\section*{Cosine-series temperature field of a rectangular die with any power map}

\subsection*{1. Premises and conventions}

The die fills $0<x<L_x$, $0<y<L_y$, $0<z<d$. The active face is $z=0$, the cooled base is $z=d$, and $z$ points from the active face into the die.

\begin{itemize}
\item The state is steady. The conductivity $k>0$ is constant and isotropic, and there is no heat source inside the die.
\item Heat enters through the active face with flux density $q(x,y)$, the power map. It is real and square-integrable, so it may jump at the edges of circuit blocks.
\item The four side faces are adiabatic.
\item The base loses heat to a coolant of uniform temperature $T_c$ with a uniform coefficient $h>0$.
\end{itemize}

The unknown is the rise $\theta=T-T_c$. It obeys
\begin{equation}
\theta_{xx}+\theta_{yy}+\theta_{zz}=0 ,
\label{lap}
\end{equation}
\begin{equation}
\theta_x=0 \ \text{ at } x=0,L_x, \qquad \theta_y=0 \ \text{ at } y=0,L_y ,
\label{side}
\end{equation}
\begin{equation}
-k\,\theta_z=q \ \text{ at } z=0, \qquad -k\,\theta_z=h\,\theta \ \text{ at } z=d .
\label{faces}
\end{equation}

Because $q$ may jump, the first condition in (\ref{faces}) is read in the mean-square sense. The field is twice continuously differentiable for $0<z\le d$, side faces included. As $z\to0^+$, $-k\theta_z$ tends to $q$ and $\theta$ tends to the surface rise $\theta(x,y,0)$, both in mean square over the face.

\subsection*{2. Cosine moments}

Let $m,n=0,1,2,\dots$ and
\begin{equation}
C_m(x)=\cos\frac{m\pi x}{L_x},\qquad
D_n(y)=\cos\frac{n\pi y}{L_y},\qquad
e_0=1,\quad e_m=2\ (m\ge1).
\end{equation}
For $m\ne m'$ the product $C_mC_{m'}$ is half the sum of two cosines, each with a nonzero whole number of half-periods on $(0,L_x)$, so its integral vanishes. For $m=m'\ge1$ the average of $C_m^2$ is $1/2$; for $m=0$ it is 1. Hence
\begin{equation}
\int_0^{L_x} C_m C_{m'}\,dx=\frac{L_x}{e_m}\,\delta_{mm'} ,
\label{orth}
\end{equation}
and likewise in $y$. The products $C_mD_n$ are complete for square-integrable functions on the rectangle. Any such function $f$ with moments
\begin{equation}
F_{mn}=\int_0^{L_x}\!\!\int_0^{L_y} f\,C_mD_n\,dy\,dx
\end{equation}
is therefore, in mean square,
\begin{equation}
f(x,y)=\frac{1}{L_xL_y}\sum_{m,n\ge0} e_me_n\,F_{mn}\,C_m(x)D_n(y).
\label{exp}
\end{equation}
The prefactor follows on multiplying by $C_mD_n$ and integrating with (\ref{orth}). Squaring (\ref{exp}) and integrating gives Parseval's relation,
\begin{equation}
\int_0^{L_x}\!\!\int_0^{L_y} f^2\,dy\,dx=\frac{1}{L_xL_y}\sum_{m,n\ge0} e_me_n F_{mn}^2 .
\label{pars}
\end{equation}

Let $Q_{mn}$ be the moments of $q$, and $a_{mn}(z)$ those of $\theta$ at depth $z$.

\subsection*{3. From the heat equation to one equation per mode}

Integrate by parts twice in $x$:
\begin{equation}
\int_0^{L_x}\theta_{xx}C_m\,dx
=\Big[\theta_xC_m-\theta\,C_m'\Big]_0^{L_x}
-\Big(\frac{m\pi}{L_x}\Big)^2\int_0^{L_x}\theta\,C_m\,dx .
\end{equation}
The bracket vanishes. Its first part does so by (\ref{side}), its second because $C_m'\propto\sin(m\pi x/L_x)$ is zero at both ends. The same holds in $y$. Multiplying (\ref{lap}) by $C_mD_n$ and integrating over the rectangle gives
\begin{equation}
a_{mn}''=s_{mn}^2\,a_{mn},\qquad
s_{mn}=\pi\sqrt{\frac{m^2}{L_x^2}+\frac{n^2}{L_y^2}} .
\label{ode}
\end{equation}
Taking moments of (\ref{faces}) gives
\begin{equation}
-k\,a_{mn}'(0)=Q_{mn},\qquad -k\,a_{mn}'(d)=h\,a_{mn}(d).
\label{bc}
\end{equation}
The first relation uses the mean-square limit, which carries over to each moment by the Cauchy--Schwarz inequality. Since $k$ and $h$ are uniform, no mode couples to another.

\subsection*{4. The die transfer function}

Write $s$ for $s_{mn}$ and take $s>0$. The general solution of (\ref{ode}) is
\begin{equation}
a=A\cosh s(d-z)+B\sinh s(d-z).
\end{equation}
At the base $-ka'(d)=ksB$ and $a(d)=A$, so $B=hA/(ks)$. At the active face
\begin{equation}
-ka'(0)=ks\,(A\sinh sd+B\cosh sd)=A\,(ks\sinh sd+h\cosh sd)=Q_{mn}.
\end{equation}
The last bracket is positive, so $A$ is fixed uniquely. Thus $a_{mn}(z)=Q_{mn}Z(s_{mn},z)$ with
\begin{equation}
Z(s,z)=\frac{ks\cosh s(d-z)+h\sinh s(d-z)}{ks\,(ks\sinh sd+h\cosh sd)} .
\label{Z}
\end{equation}
Setting $z=0$ and dividing numerator and denominator by $\cosh sd$ gives the transfer function, the surface rise per unit flux amplitude:
\begin{equation}
\boxed{\,G(s)=Z(s,0)=\frac{1}{ks}\,\frac{ks+h\tanh sd}{h+ks\tanh sd}\,}
\label{G}
\end{equation}

For $m=n=0$ equation (\ref{ode}) reads $a''=0$. The flux is then the same at every depth, and (\ref{bc}) gives
\begin{equation}
Z(0,z)=\frac1h+\frac{d-z}{k},\qquad G(0)=\frac1h+\frac dk .
\label{G0}
\end{equation}
This is also the limit of (\ref{G}) as $s\to0$, since $\tanh(sd)/s\to d$.

\subsection*{5. Result}

The surface rise has moments $Q_{mn}G(s_{mn})$. Inserting them in (\ref{exp}) yields
\begin{equation}
\boxed{\,\theta(x,y,0)=\frac{1}{L_xL_y}\sum_{m,n\ge0}e_me_n\,Q_{mn}\,G(s_{mn})
\cos\frac{m\pi x}{L_x}\cos\frac{n\pi y}{L_y}\,}
\label{main}
\end{equation}
and $T=T_c+\theta$. At depth $z$, $G(s_{mn})$ is replaced by $Z(s_{mn},z)$. Every solution has these moments, so there is at most one solution.

\subsection*{6. The series is a solution}

It remains to show that the field built with $Z$ meets all premises.

\emph{Inside the die.} Let $z\ge z_0>0$ and $s>0$. The numerator of (\ref{Z}) is at most $(ks+h)\,e^{s(d-z_0)}$, and the bracket in its denominator is at least $ks\sinh sd$. Therefore
\begin{equation}
0<Z(s,z)\le \frac{2\,(ks+h)}{k^2s^2\,(1-e^{-2sd})}\,e^{-sz_0}.
\end{equation}
The moments are bounded, $|Q_{mn}|\le\iint|q|\,dy\,dx$. The exponential outweighs the powers of $s$ that differentiation brings. The series may thus be differentiated term by term, and each term satisfies (\ref{lap}), (\ref{side}) and the base condition.

\emph{At the active face.} The flux moments at depth $z$ are $Q_{mn}\varphi$ with
\begin{equation}
\varphi(s,z)=-kZ_z=\frac{ks\sinh s(d-z)+h\cosh s(d-z)}{ks\sinh sd+h\cosh sd},\qquad 0<\varphi\le1 ,
\end{equation}
and $\varphi\to1$ as $z\to0$. By (\ref{pars}) the mean-square distance between the flux and $q$ is a sum of terms $e_me_nQ_{mn}^2(1-\varphi)^2$. Each tends to zero and is at most $e_me_nQ_{mn}^2$, whose sum is finite. By dominated convergence the whole sum tends to zero. Since $\varphi>0$, $Z$ falls with depth, so $0<Z\le G$. Section 7 shows $G(s)\le G(0)$, and the same argument then gives the mean-square limit of $\theta$.

\subsection*{7. Properties of $G$}

With $t=\tanh sd$, subtracting $t/(ks)$ from (\ref{G}) leaves $(1-t^2)/(h+kst)$. Hence, for $s>0$,
\begin{equation}
G(s)=\frac{\tanh sd}{ks}+\frac{1}{\cosh^2(sd)\,\big(h+ks\tanh sd\big)} .
\label{split}
\end{equation}
The function $\tanh u/u$ falls for $u>0$, because its derivative has the sign of $2u-\sinh2u<0$. The second term falls too, since both factors of its denominator grow. So $G$ decreases strictly from $G(0)$: the finer a pattern in the power map, the smaller its temperature response per unit flux.

An upper bound follows from (\ref{G}). Since $t<1$, $t(ks+ht)\le h+kst$ when $ks\,t\le ks\,t$ and $ht^2\le h$ are added, so
\begin{equation}
G(s)\le\frac{\coth sd}{ks}.
\label{bound}
\end{equation}

A lateral length appears in a thin, weakly cooled die. Put $\beta=hd/k$, $\sigma=sd$ and $\lambda=\sqrt{kd/h}$, so that $\sigma^2/\beta=\lambda^2s^2$. Then (\ref{G}) reads
\begin{equation}
hG=\frac{1+\beta\,\tanh\sigma/\sigma}{1+\lambda^2s^2\,\tanh\sigma/\sigma}
\;\longrightarrow\;\frac{1}{1+\lambda^2s^2}
\qquad(\beta\to0,\ \lambda s\ \text{fixed}).
\label{thin}
\end{equation}
In this limit patterns with $\lambda s\gg1$ are suppressed by spreading within the die, and patterns with $\lambda s\ll1$ pass to the base with the response $1/h$.

\subsection*{8. One rectangular bank}

Let the flux be $q_b$ on $x_1<x<x_2$, $y_1<y<y_2$ and zero elsewhere. The moments factorise, $Q_{mn}=q_bX_mY_n$, with
\begin{equation}
X_0=x_2-x_1,\qquad
X_m=\frac{L_x}{m\pi}\Big(\sin\frac{m\pi x_2}{L_x}-\sin\frac{m\pi x_1}{L_x}\Big)\quad(m\ge1),
\label{X}
\end{equation}
and $Y_n$ by the same rule in $y$. Equation (\ref{main}) becomes
\begin{equation}
\theta(x,y,0)=q_b\sum_{m,n\ge0}\frac{e_mX_mC_m(x)}{L_x}\,\frac{e_nY_nD_n(y)}{L_y}\,G(s_{mn}).
\label{bank}
\end{equation}
Several banks add, because (\ref{main}) is linear in $q$.

\emph{Convergence.} For $m\ge1$ the first fraction is at most $4/(\pi m)$ in size. For $m,n\ge1$ the inequality $a^2+b^2\ge2ab$ gives $s_{mn}\ge\pi\sqrt{2mn/(L_xL_y)}$. With (\ref{bound}) the terms are then bounded by a constant times $(mn)^{-3/2}$, which is summable. Terms with one index zero are bounded by a constant times $m^{-2}$ or $n^{-2}$. The series (\ref{bank}) converges absolutely and uniformly, so it gives a continuous surface rise at each point, bank edges included.

\emph{Mean rise.} Averaging over the face removes every term but $m=n=0$. With total power $P=Q_{00}$,
\begin{equation}
\bar\theta=\frac{P}{L_xL_y}\Big(\frac1h+\frac dk\Big),
\label{mean}
\end{equation}
wherever the bank lies. Its position and shape enter through the other terms.

\subsection*{9. Illustration: thinned memory die with one active bank}

A silicon memory die measures 10 mm by 8 mm and is thinned to 50 $\mu$m. Its face is divided into a $4\times4$ grid of equal banks. One bank, in the second column and second row, dissipates 1 W uniformly; the others dissipate nothing. Thus $x_1=L_x/4$, $x_2=L_x/2$, $y_1=L_y/4$, $y_2=L_y/2$.

The conductivity is the compiled bulk value 130 W/(m\,K) (Ioffe Institute, temperature not stated), taken as constant. The base coefficient is an assumed 10000 W/(m$^2$\,K), so the temperatures below are those of the model.

\emph{Scales.} The active bank has the flux density $q_b=16P/(L_xL_y)$, which is 20 W/cm$^2$. The ratio $hd/k$ is 0.00385 and the length $\lambda$ is 0.806 mm. By (\ref{mean}) the mean rise is 1.25 K. If the whole face carried the flux density $q_b$, the rise would be $q_bG(0)$, which is 20.1 K.

The full transfer function (\ref{G}) is compared with the thin-die limit $1/[h(1+\lambda^2s^2)]$ from (\ref{thin}) and with $1/(ks)$, the form it takes for $sd\gg1$, all at $d=$ 50 $\mu$m, $k=$ 130 W/(m\,K) and $h=$ 10000 W/(m$^2$\,K). The response is nearly flat for $s\ll1/\lambda$ and then falls along the thin-die limit. Around $s=1/d$ it leaves that limit, which drops too fast, and goes over to $1/(ks)$.

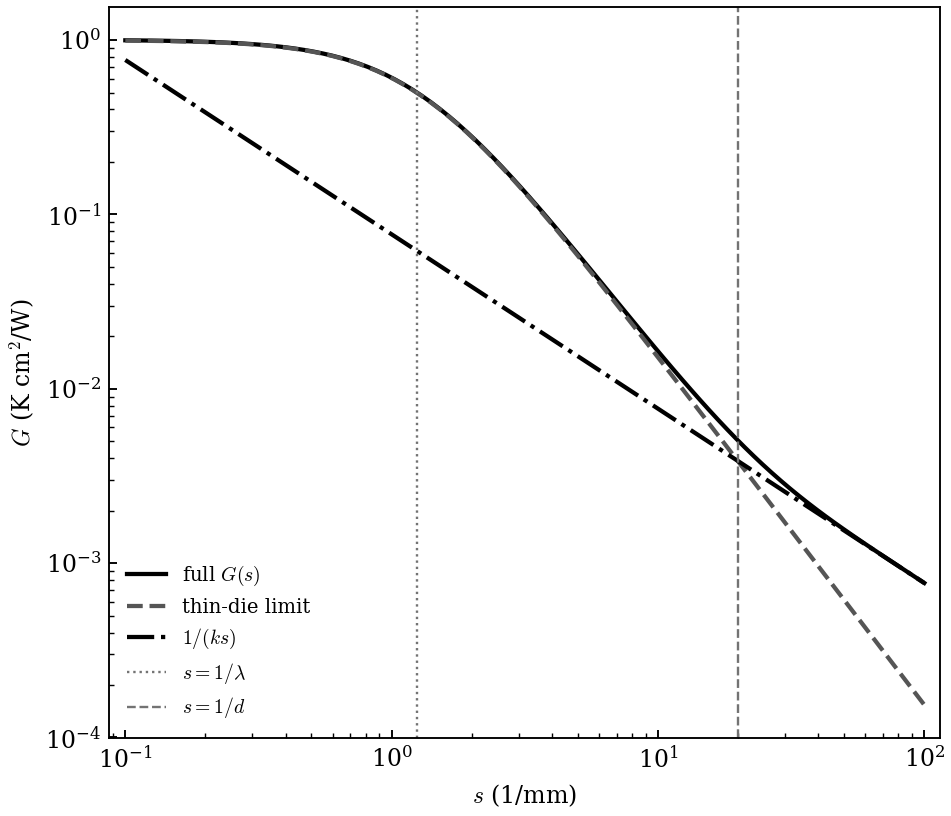

\emph{Sum.} Equation (\ref{bank}) is evaluated at the centres of the four banks in the second row, $y=3L_y/8$, with $m$ and $n$ running from 0 to 120:

\begin{center}
\begin{tabular}{lcc}
Bank in the row & centre $x$ (mm) & rise $\theta$ (K)\\
\hline
first, idle & 1.25 & 1.16\\
second, active & 3.75 & 11.97\\
third, idle & 6.25 & 1.12\\
fourth, idle & 8.75 & 0.04
\end{tabular}
\end{center}

Stopping both indexes at 60 instead changes these four values by at most 5 × 10⁻⁴ K.

The centre of the active bank is 9.54 times as far above the coolant as the average of the face. Lateral conduction lowers its rise to 0.596 of the value $q_bG(0)$ for a uniformly heated face. The first and third banks have centres equally far from the active one, yet the first is warmer by 0.04 K: the adiabatic side faces lie at unequal distances from the active bank, so the field is not symmetric about it.